\appendix
\section{Area change of a grain in a columnar film}

\subsection{Model and conventions}

The grain boundaries of the film run straight through its thickness, perpendicular to its two faces. They all have the same energy per area $g$ and the same mobility $M$, whatever their orientation. The film faces and the junction lines exert no drag. Seen from above, a grain is a region of area $A$ enclosed by one simple closed curve. This curve consists of $n\geq 2$ smooth sides that meet at $n$ triple junctions, and it does not touch the edge of the film.

The curve is traversed counterclockwise. Its arc length is $s$, the direction angle of its tangent is $\theta$, and its curvature is $\kappa=\mathrm{d}\theta/\mathrm{d}s$, so that a circle of radius $R$ has $\kappa=1/R$. The normal velocity $v$ is positive outward.

If an element $\mathrm{d}s$ moves outward by a small distance $\delta$, its length grows by $\kappa\,\delta\,\mathrm{d}s$. The boundary has no curvature along the thickness, so the energy cost per swept volume is $g\kappa$. This is a pressure that pushes inward where $\kappa>0$. With a velocity proportional to pressure,
\begin{equation}
v=-Mg\kappa .
\label{eq:velocity}
\end{equation}
The enclosed area changes by the strip that the sides sweep out:
\begin{equation}
\frac{\mathrm{d}A}{\mathrm{d}t}=\sum_{i=1}^{n}\int_{i} v\,\mathrm{d}s
=-Mg\sum_{i=1}^{n}\int_{i}\kappa\,\mathrm{d}s ,
\label{eq:area}
\end{equation}
where $i$ labels the sides.

At a junction three equal tensions balance. Relative to the first, the other two pull at angles $\pm\beta$, and the balance along the first requires $1+2\cos\beta=0$. Hence $\beta=2\pi/3$, and the interior angle of the grain at each corner is $2\pi/3$.

\subsection{A wrong attempt}

\textbf{The argument in this subsection is wrong, and so is its result.}

After one circuit of the grain the tangent has turned through $2\pi$. Since $\kappa\,\mathrm{d}s=\mathrm{d}\theta$, the curvature integral is taken to be
\begin{equation}
\sum_{i=1}^{n}\int_{i}\kappa\,\mathrm{d}s=2\pi
\qquad\mbox{(wrong)} .
\label{eq:faulty}
\end{equation}
Equation~(\ref{eq:area}) then gives
\begin{equation}
\frac{\mathrm{d}A}{\mathrm{d}t}=-2\pi Mg
\qquad\mbox{(wrong)} .
\label{eq:wrongresult}
\end{equation}
According to this result every grain shrinks, and all grains shrink at the same rate, whatever their number of sides.

\subsection{The symptom}

Consider a periodic patch of the film, of fixed total area, that is completely covered by $N$ grains. What one grain loses its neighbours gain, so the rates must add up to zero. Equation~(\ref{eq:wrongresult}) instead gives the sum $-2\pi MgN$: the film would lose area without any gap opening in it.

A single grain shows the same contradiction. A regular hexagon with straight sides has interior angles of $2\pi/3$, so its junctions are balanced. Its sides have $\kappa=0$, and by Eq.~(\ref{eq:velocity}) they stand still. Equation~(\ref{eq:wrongresult}) nevertheless makes the hexagon shrink.

\subsection{The faulty line}

The error lies in Eq.~(\ref{eq:faulty}). The tangent does turn through $2\pi$ in one circuit, but part of this rotation takes place at the corners, where the direction jumps. The integrals in Eq.~(\ref{eq:area}) run along the smooth sides and do not contain these jumps. For the straight-sided hexagon the sides contribute nothing, and the six jumps supply the whole $2\pi$.

Equation~(\ref{eq:faulty}) would hold for a smooth closed boundary without junctions, such as that of a circular grain lying inside another grain. The attempt has applied the result for that case to a grain with corners.

\subsection{The mended derivation}

At a corner with interior angle $2\pi/3$ the tangent jumps counterclockwise by
\begin{equation}
\pi-\frac{2\pi}{3}=\frac{\pi}{3} .
\label{eq:jump}
\end{equation}
The theorem of turning tangents states that, for a simple closed curve made of smooth sides, the rotation along the sides and the jumps at the corners together amount to $2\pi$:
\begin{equation}
\sum_{i=1}^{n}\int_{i}\kappa\,\mathrm{d}s+n\,\frac{\pi}{3}=2\pi .
\label{eq:turning}
\end{equation}
Solving for the integral and inserting it in Eq.~(\ref{eq:area}) gives
\begin{equation}
\frac{\mathrm{d}A}{\mathrm{d}t}
=-Mg\left(2\pi-\frac{n\pi}{3}\right)
=\frac{\pi Mg}{3}\,(n-6) .
\label{eq:law}
\end{equation}
This is the von Neumann--Mullins law. Under the stated premises a grain with fewer than six sides shrinks, one with six sides keeps its area, and one with more than six sides grows. Neither the size of the grain nor the shape of its sides enters the rate.

A family of grains with $n$ equal sides makes the independence of shape explicit. In polar coordinates let one side be
\begin{equation}
r=r_0\,\mathrm{e}^{u(\varphi)},\qquad
u=b\varphi^2+c\varphi^4,\qquad
|\varphi|\leq\frac{\pi}{n} .
\label{eq:family}
\end{equation}
The tangent direction is $\theta=\varphi+\pi/2-\arctan u'(\varphi)$. Half the interior angle at the corner is $\pi/2-\arctan u'(\pi/n)$. It must equal $\pi/3$, which requires $u'(\pi/n)=1/\sqrt{3}$. This condition fixes $b$ once $c$ has been chosen. Because $u'$ is odd, the tangent turns along one side by
\begin{equation}
\frac{2\pi}{n}-2\arctan\frac{1}{\sqrt{3}}=\frac{2\pi}{n}-\frac{\pi}{3} .
\label{eq:oneside}
\end{equation}
The $n$ sides together give $2\pi-n\pi/3$, in agreement with Eq.~(\ref{eq:turning}). The parameter $c$, which still changes the shape, has dropped out.

The tangent direction takes a different course along the side for each $c$, but all three curves start from one common value and end at another, so that the net turn from corner to corner is the same 12$^\circ$. Plotted is $\theta-\pi/2$ against $\varphi$ along one side of a grain with $n=5$, for $c=-0.3$, $0$ and $0.3$, with $b$ fixed in each case by the corner condition.

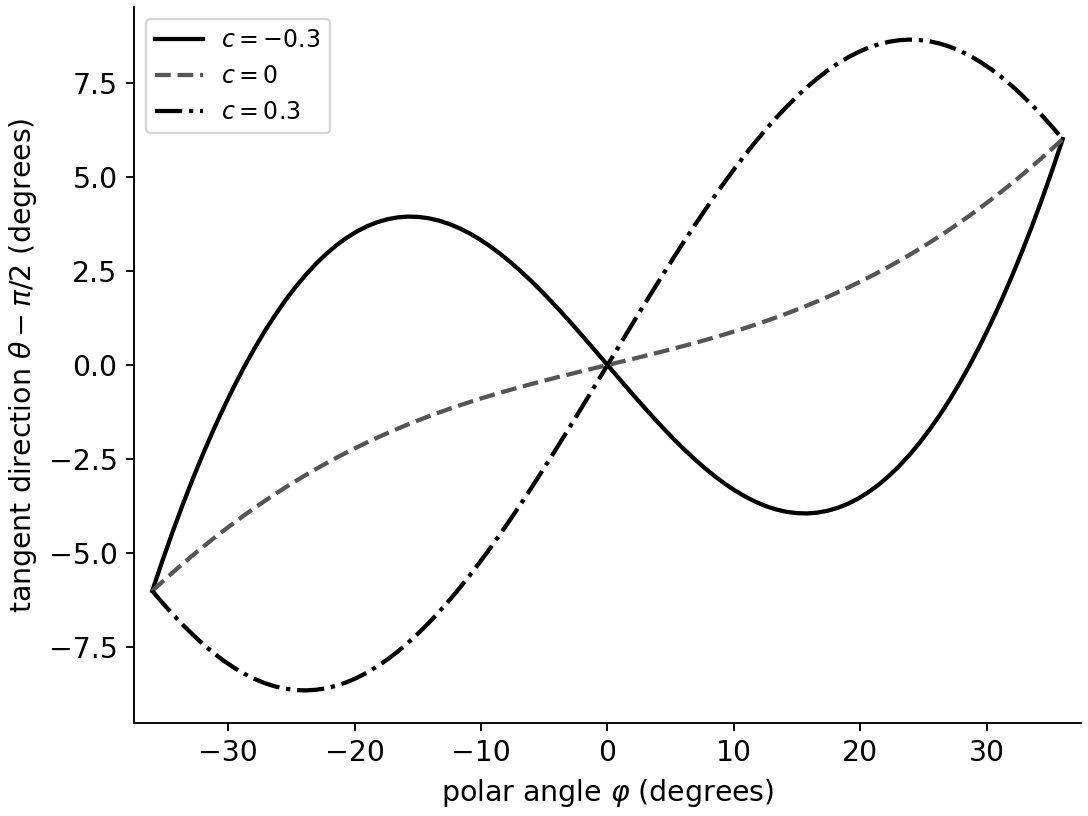

The law also passes the test that the wrong attempt failed. Let the periodic patch contain $V$ junctions, $E$ sides and $N$ grains, each grain being a region without holes. Euler's relation for a periodic patch is $V-E+N=0$. Three sides meet at each junction and each side has two ends, so $V=2E/3$. It follows that $N=E-V=E/3$. Each side is counted once from either flank, hence $\sum n=2E$, which is six times $N$, and the rates of Eq.~(\ref{eq:law}) add up to zero.

\subsection{Size of the error in a thin Ge layer}

The model system is a thin polycrystalline Ge layer that is held at constant temperature just below its melting point and remains solid. The boundary energy is assumed to be $g=0.5$~J/m$^2$ and the mobility is assumed to be $M=0.2$~nm/(s~MPa). The rates below therefore belong to the model. Subtracting Eq.~(\ref{eq:law}) from Eq.~(\ref{eq:wrongresult}) gives the error
\begin{equation}
\left(\frac{\mathrm{d}A}{\mathrm{d}t}\right)_{\mathrm{wrong}}
-\frac{\mathrm{d}A}{\mathrm{d}t}
=-\frac{n\pi Mg}{3} .
\label{eq:error}
\end{equation}
This is one omitted turning angle, multiplied by $-Mg$, for each junction. The rates in nm$^2$/s are:

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & Eq.~(\ref{eq:law}) & Eq.~(\ref{eq:wrongresult}), wrong & error \\
\hline
5 & $-105$ & $-628$ & $-524$ \\
6 & $0$ & $-628$ & $-628$ \\
7 & $+105$ & $-628$ & $-733$ \\
\hline
\end{tabular}
\end{center}

For five sides the wrong rate is six times too large in magnitude. For six sides it replaces a constant area by a shrinking one, and for seven sides it has the wrong sign.

Let the mean grain area be that of a square with an edge of 100~nm, and let the anneal last 2~s, during which no grain vanishes and no grain changes its number of sides. A five-sided grain that starts with the mean area then loses 2.09\% of it by Eq.~(\ref{eq:law}), but 12.6\% by Eq.~(\ref{eq:wrongresult}). Summed over the patch, the wrong result removes 12.6\% of the film area, whereas the correct law removes none.